Small electric dipoles sit on a square grid of spacing $b$, in a model layer of points. All lie along $x$, and three patterns are on offer:

- **A:** all point right.
- **B:** all in a row point the same way, but neighbouring rows are opposed.
- **C:** a chessboard of right and left.

The map shows the calculated field direction around one dipole $p$. Consider only its eight closest neighbours: two in line with it, two beside it, four on the diagonals. Each pattern suits two of these groups and fails the third. Find each failure, then rank the patterns by how strongly the neighbours support $p$.

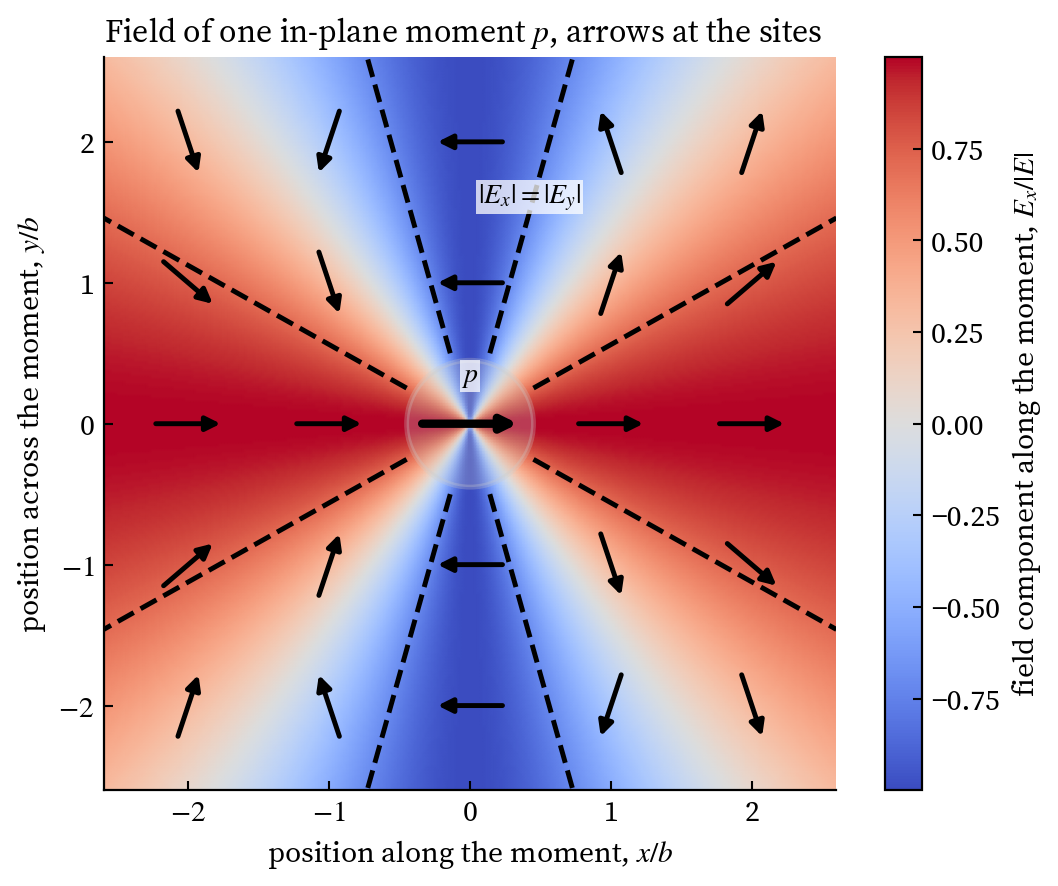

**Line of reasoning**

A dipole is supported when it points along the field it sits in. So a neighbour on red should point right, and one on blue should point left. The map is unchanged by a half turn, so equal neighbours return the favour to $p$.

Check the colours at $(1,0)$, $(0,1)$ and $(1,1)$. A fails beside $p$, B fails on the diagonals, and C fails in line.

To rank them, we need strengths, which the colours alone don't give. In units of $p/(4\pi\varepsilon_0 b^3)$, the field is 2 at an in-line neighbour, 1 at one beside and 0.56 at a diagonal one. On the diagonal only the part along $x$ counts: multiply 0.56 by the colour-bar value at $(1,1)$. The product is below 0.2, so all four diagonals together carry less than 0.8.

- **A:** $4-2$, plus the diagonals: below 2.8.
- **B:** $4+2$, minus the diagonals: above 5.2.
- **C:** $-4+2$, plus the diagonals: still negative.

The order is **B, A, C**. B wins because its failure falls on the weakest group, although that group has the most members.

Adding all the more distant dipoles narrows B's lead over A to 5.10 against 4.52. The best-supported of the three patterns therefore has no net moment: its rows cancel.